# How do the relaxation times of a cobalt grain respond to anisotropy, temperature and size? Can the oblate spheroidal equation tell me?

## Question

I model an isolated cobalt grain as a single-domain sphere with one easy axis, held fixed, in zero applied field. The material parameters are assumed, so the numbers are those of the model: anisotropy constant $K$ = 5 × 10⁵ J/m³, magnetisation $M_s$ = 1.4 × 10⁶ A/m, Gilbert damping $\alpha$ = 0.1 and gyromagnetic ratio $\gamma=2\mu_B/\hbar$. The diameter is $d$ = 7 nm and the temperature is $T$ = 300 K.

The oblate spheroidal equation has two wells and exponentially close pairs of eigenvalues. My grain has two easy directions and a slow Néel reversal. Can I use the spheroidal eigenvalues to predict the sign and size of the change in the relaxation times if, with everything else fixed, I

1. raise $K$ by 5 %,
2. raise $T$ by 5 %,
3. raise $d$ by 5 %,
4. double $\alpha$,
5. repeat the first three changes on a grain of diameter 2 nm?

## Answer

The spheroidal eigenvalues give the relaxation at a low barrier and, after one correction, the fast relaxation inside the wells at a high barrier. The slow reversal at a high barrier has a different exponent from the splitting of the oblate pair, so it needs an estimate of its own.

### The equation of the grain

Let $z=\cos\theta$ be the component of the unit magnetisation along the easy axis, $V=\pi d^3/6$ the volume and $-KVz^2$ the energy. Assume a moment of fixed length, white thermal noise and a probability density $W(z,t)$ independent of azimuth, so that precession drops out. Brown's Fokker–Planck equation is then

$$2\tau_N\,\partial_tW=\partial_z\left[(1-z^2)(\partial_zW-2\sigma zW)\right],$$

$$\sigma=\frac{KV}{k_BT},\qquad \tau_N=\frac{(1+\alpha^2)M_sV}{2\alpha\gamma k_BT}.\tag{1}$$

Substituting $W=e^{\sigma z^2/2}\,\psi(z)\,e^{-\Lambda t/2\tau_N}$ gives

$$-\left[(1-z^2)\psi'\right]'+U\psi=\Lambda\psi,\qquad U=\sigma(1-3z^2)+\sigma^2z^2(1-z^2).\tag{2}$$

Number the eigenvalues of the bounded solutions upward. Equilibrium is $\psi_0=e^{\sigma z^2/2}$ with $\Lambda_0=0$. By Sturm's oscillation theorem $\psi_j$ has $j$ zeros, and since $U$ is even it has parity $(-1)^j$. The Néel time is that of the slowest odd mode, $\tau_1=2\tau_N/\Lambda_1$.

### The spheroidal eigenvalues

I use the convention

$$-\left[(1-z^2)S'\right]'+\left[\frac{m^2}{1-z^2}\pm c^2z^2\right]S=\lambda_{mn}S,\tag{3}$$

with the upper sign for the prolate and the lower for the oblate equation. Here $S$ is bounded, $m\ge0$ is an integer, and $n-m$ counts the zeros in $-1<z<1$. Both indices stay fixed in the limits below.

**Small $c$.** At $c=0$ the solutions are the normalised associated Legendre functions $p_n$, which obey

$$zp_n=a_{n+1}p_{n+1}+a_np_{n-1},\qquad a_n^2=\frac{n^2-m^2}{4n^2-1}.$$

First-order perturbation theory with $\langle z^2\rangle=a_n^2+a_{n+1}^2$ gives

$$\lambda_{mn}=n(n+1)\pm\frac{c^2}{2}\left[1-\frac{4m^2-1}{(2n-1)(2n+3)}\right]+O(c^4).\tag{4}$$

**Large $c$, prolate.** The well is at $z=0$. Put $S=(1-z^2)^{m/2}u$ and $\xi=\sqrt c\,z$. Then $\lambda-m(m+1)$ is an eigenvalue of

$$c\,(-\partial_\xi^2+\xi^2)+\xi^2\partial_\xi^2+2(m+1)\,\xi\partial_\xi .$$

The first part is an oscillator with eigenvalues $cw$, where $w=2(n-m)+1$. Its states have $\langle\xi^2\rangle=w/2$, $\langle\xi^4\rangle=3(w^2+1)/8$ and $\langle\xi\partial_\xi\rangle=-1/2$. Hence $\langle\xi^2\partial_\xi^2\rangle=\langle\xi^4\rangle-w\langle\xi^2\rangle=(3-w^2)/8$, and

$$\lambda_{mn}=cw+m^2-\frac{w^2+5}{8}+O(1/c).\tag{5}$$

**Large $c$, oblate.** The wells are at $z=\pm1$. Near $z=1$ put $S=(1-z^2)^{m/2}e^{cz}g(x)$ with $x=2c(1-z)$:

$$4c\left[xg''+(m+1-x)g'\right]+\left[\lambda+c^2-(2c+m)(m+1)\right]g=x^2(g''-g')+(m+1)(2xg'-xg).$$

At leading order $g$ is the Laguerre polynomial $L_\nu^m(x)$, for which the first bracket equals $-\nu g$ and the right side equals $(m+1)xg'-(\nu+m+1)xg$. In a Laguerre expansion the coefficient of $g$ is $\nu$ in $xg'$ and $2\nu+m+1$ in $xg$. Equating the coefficients of $g$ gives

$$\lambda_{mn}=-c^2+2c(2\nu+m+1)-2\nu(\nu+m+1)-(m+1)+O(1/c).\tag{6}$$

The well at $z=-1$ holds the mirror image of this state. The even and odd combinations have $2\nu$ and $2\nu+1$ zeros, so $\nu=\lfloor(n-m)/2\rfloor$. The barrier between the wells is $c^2\sin^2\theta$. Apart from a power of $c$, the pair is therefore split by the WKB factor $\exp(-\int_0^\pi c\sin\theta\,d\theta)=e^{-2c}$.

### What carries over to the grain

Equation (2) has the form of (3) with $m=0$, plus a constant and a term in $z^4$. The matching value of $c$ depends on where the mode is concentrated.

**Low barrier.** To first order in $\sigma$, $U=\sigma-3\sigma z^2$, which is oblate with $c^2=3\sigma$. Equation (4) with $n=1$ gives $\Lambda_1=\sigma+2-9\sigma/5=2-4\sigma/5$, so

$$\ln(\tau_1/\tau_N)=\tfrac25\sigma+O(\sigma^2).\tag{7}$$

**High barrier, poles.** Rewrite the potential as

$$U=\sigma^2+\sigma-(\sigma^2+3\sigma)z^2-\sigma^2(1-z^2)^2 .$$

This is oblate with $c^2=\sigma^2+3\sigma$, that is $c=\sigma+\tfrac32+O(1/\sigma)$, plus a quartic term. Near a pole that term is $-x^2$ at leading order, and its mean in the Laguerre state is $-(6\nu^2+6\nu+2)$. Adding it and $\sigma^2+\sigma$ to (6) gives pairs at

$$\Lambda=4\sigma\nu-8\nu^2-2\nu+O(1/\sigma).\tag{8}$$

The pair $\nu=0$ comes out at zero. It consists of equilibrium and the Néel mode.

**High barrier, equator.** The same potential can be written $U=\sigma+(\sigma^2-3\sigma)z^2-\sigma^2z^4$. It thus has a third well, at $z=0$, which is prolate with $c=\sigma-\tfrac32+O(1/\sigma)$. Adding $\sigma-\langle\xi^4\rangle$ to (5) gives

$$\Lambda=\sigma(w+1)-\tfrac12(w+1)(w+2)+O(1/\sigma).\tag{9}$$

The level $w=1$ is $\Lambda_2\simeq2\sigma-3$. Next come three levels at $4\sigma-10$: the polar pair $\nu=1$ and the odd equatorial state $w=3$. The single even one among them must be $\Lambda_4$. This mode changes the angular width of the distribution in both wells without moving probability between the hemispheres. Its time is the well time

$$\tau_w=\frac{2\tau_N}{\Lambda_4}\simeq\frac{\tau_N}{2\sigma-5}.\tag{10}$$

**High barrier, reversal.** Between the poles the quartic term is of order $\sigma^2$, like the oblate barrier itself. The leading potential is $\sigma^2\sin^2\theta\cos^2\theta$, and the WKB exponent is $\int_0^\pi\sigma|\sin\theta\cos\theta|\,d\theta=\sigma$. Borrowing the oblate splitting $e^{-2c}$ with $c\simeq\sigma$ would double this exponent.

For the prefactor, write $\psi=e^{\sigma z^2/2}f$. Rayleigh's principle becomes

$$\Lambda_1=\min_{f\ \mathrm{odd}}\ \frac{\int_{-1}^1(1-z^2)\,e^{\sigma z^2}f'^2\,dz}{\int_{-1}^1e^{\sigma z^2}f^2\,dz}.$$

A constant probability flux near the equator requires $f'\propto e^{-\sigma z^2}$, so take the trial function $f=\operatorname{erf}(\sqrt\sigma z)$. Laplace's method gives $4\sqrt{\sigma/\pi}\,(1-1/2\sigma)$ for the numerator and $(e^\sigma/\sigma)(1+1/2\sigma)$ for the denominator, each up to relative order $\sigma^{-2}$. The quotient is an upper bound, and I take its expansion as the estimate to be checked numerically:

$$\Lambda_1\simeq\frac{4}{\sqrt\pi}\,\sigma^{3/2}e^{-\sigma}\left(1-\frac1\sigma\right).\tag{11}$$

### The responses by reasoning

Each time is $\tau_N$ multiplied by a function of $\sigma$. Call the logarithmic slope of that function $s=d\ln(\tau/\tau_N)/d\ln\sigma$. By (1), $\sigma\propto Kd^3/T$ and $\tau_N\propto(\alpha+1/\alpha)\,d^3/T$, so for small changes

$$\delta\ln\tau=s\,\delta\ln K+(1+s)(3\,\delta\ln d-\delta\ln T)+\delta\ln(\alpha+1/\alpha).\tag{12}$$

Your grain has $\sigma$ = 21.7 and $\tau_N$ = 1.74 ns. Equations (11) and (10) give the slopes

$$s_1=\sigma-\frac32-\frac1{\sigma-1},\qquad s_w=-\frac{2\sigma}{2\sigma-5},$$

which are 20.1 for the Néel time and −1.13 for the well time. The estimates that follow hold these slopes fixed over each step.

**1. Larger anisotropy.** The barrier rises and the wells stiffen, while $\tau_N$ stays fixed. Since $s_1>0$ and $s_w<0$, the two times move in opposite directions. The Néel time should grow by a factor of 2.7, and the well time should change by −5.4 %.

**2. Higher temperature.** Both $\sigma$ and $\tau_N$ fall, and both shorten the Néel time, which should be multiplied by 0.36. In the well time the two effects cancel at leading order, because $\tau_N/2\sigma=(1+\alpha^2)M_s/(4\alpha\gamma K)$ contains neither $T$ nor $V$. What remains is $1+s_w=-5/(2\sigma-5)<0$, so heating *lengthens* the well time, by an estimated 0.64 %.

This sign comes from the constant in $\Lambda_4\simeq4\sigma-10$. The oblate formula without the quartic correction would give $4\sigma+4$ and the opposite sign.

**3. Larger diameter.** By (12), a rise in $\ln d$ acts like a fall in $\ln T$ three times as large. The Néel time should grow by a factor of 22, and the well time should change by −1.9 %.

**4. Doubled damping.** Equation (2) does not contain $\alpha$, so no eigenvalue moves. All the times are multiplied by the same factor,

$$\frac{2\alpha+1/(2\alpha)}{\alpha+1/\alpha}=\frac{1+4\alpha^2}{2(1+\alpha^2)},$$

which is 0.515 here. Doubling the damping speeds up the relaxation for $\alpha^2<1/2$ and slows it for $\alpha^2>1/2$.

**5. The small grain.** At 2 nm the barrier is $\sigma$ = 0.506, and I use (7), whose slope is $s=2\sigma/5$ = 0.20. The signs for $\tau_1$ are the same as before. But now $s<1$, so temperature and size act more through $\tau_N$ than through the barrier. The anisotropy acts through $s$ alone and should have the weakest effect of the three.

### The responses by calculation

To solve (2) without expanding in $\sigma$, use the first 50 normalised Legendre polynomials as a basis. Let $Z$ be the symmetric tridiagonal matrix with zero diagonal and off-diagonal elements $a_1,a_2,\dots$ for $m=0$. Let $D$ be diagonal with elements $n(n+1)$, and let $I$ be the unit matrix. The $\Lambda_j$ are computed as the eigenvalues of

$$H=D+\sigma(I-3Z^2)+\sigma^2(Z^2-Z^4).$$

For the unchanged 7 nm grain:

| Quantity | Equations (8)–(11) | Matrix |
|---|---|---|
| $\Lambda_1$ | 8.35 × 10⁻⁸ | 8.33 × 10⁻⁸ |
| $\Lambda_2$ | 40.4 | 40.1 |
| $\Lambda_4$ | 76.7 | 74.9 |
| $\tau_1$ in ms | 41.8 | 41.8 |
| $\tau_w$ in ps | 45.4 | 46.5 |

Recomputing $\sigma$ and $\tau_N$ after each rise of 5 % gives:

| Raised | New $\sigma$ | Factor in $\tau_1$, (11) | Factor in $\tau_1$, matrix | Change of $\tau_w$ in %, (10) | Change of $\tau_w$ in %, matrix |
|---|---|---|---|---|---|
| $K$ | 22.8 | 2.74 | 2.74 | -5.35 | -5.65 |
| $T$ | 20.6 | 0.366 | 0.366 | 0.66 | 1.04 |
| $d$ | 25.1 | 28.2 | 28.1 | -1.74 | -2.53 |

The matrix confirms all six predicted signs. The Néel factor for the diameter exceeds the fixed-slope estimate of 22 because $s_1$ itself grows with $\sigma$ during the step.

The diameter is varied in the figure at fixed $K$, $M_s$, $\alpha$ = 0.1 and $T$ = 300 K, with curves from (1), (10) and (11) and points from the matrix for the 7 nm grain before and after the 5 % rise in $d$. The Néel time climbs through many orders of magnitude, ever more steeply, while $\tau_N$ grows only as $d^3$. The well time falls slightly and levels off, because $\tau_N/2\sigma$ does not depend on the volume.

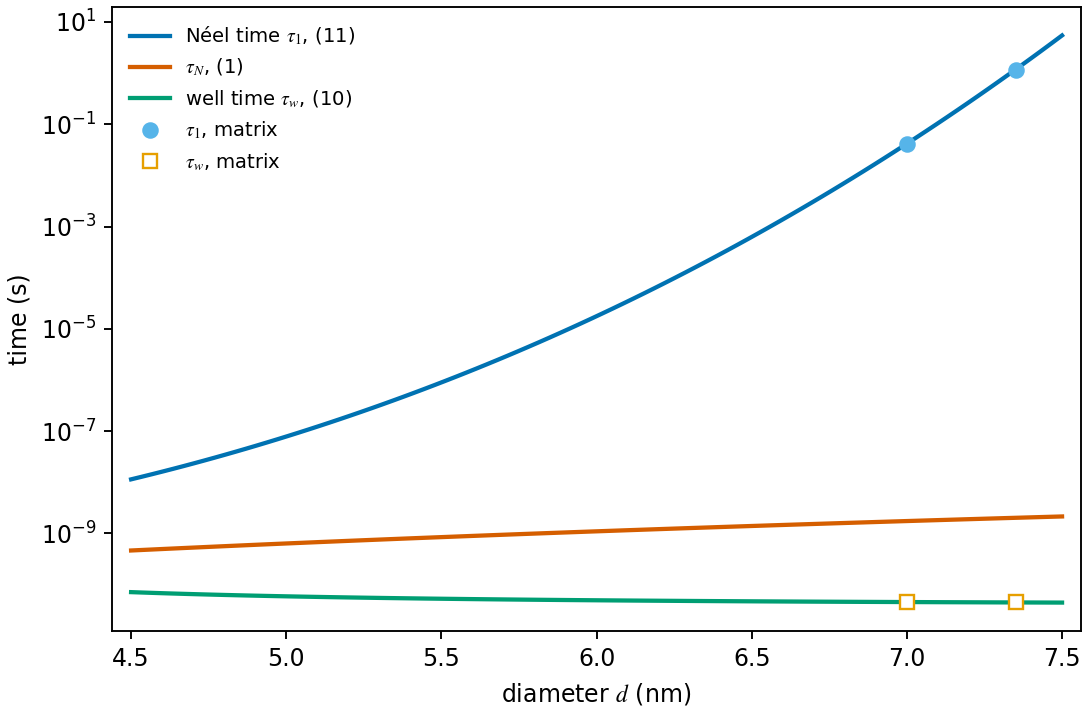

The responses of $\tau_w$ to $T$ and $d$ are larger in magnitude than (10) predicts. They start from the constant term of $\Lambda_4$, so the $O(1/\sigma)$ term omitted in (8) is their first correction.

For the 2 nm grain, with the same rises:

| Raised | Change of $\tau_1$ in %, (7) | Change of $\tau_1$ in %, matrix |
|---|---|---|
| $K$ | 1.0 | 1.1 |
| $T$ | -5.7 | -5.7 |
| $d$ | 19.5 | 19.8 |

The signs are again as predicted, and the anisotropy has the weakest effect. The same 5 % rise in $K$ lengthens $\tau_1$ by 1.1 % in the small grain and multiplies it by 2.74 in the large one.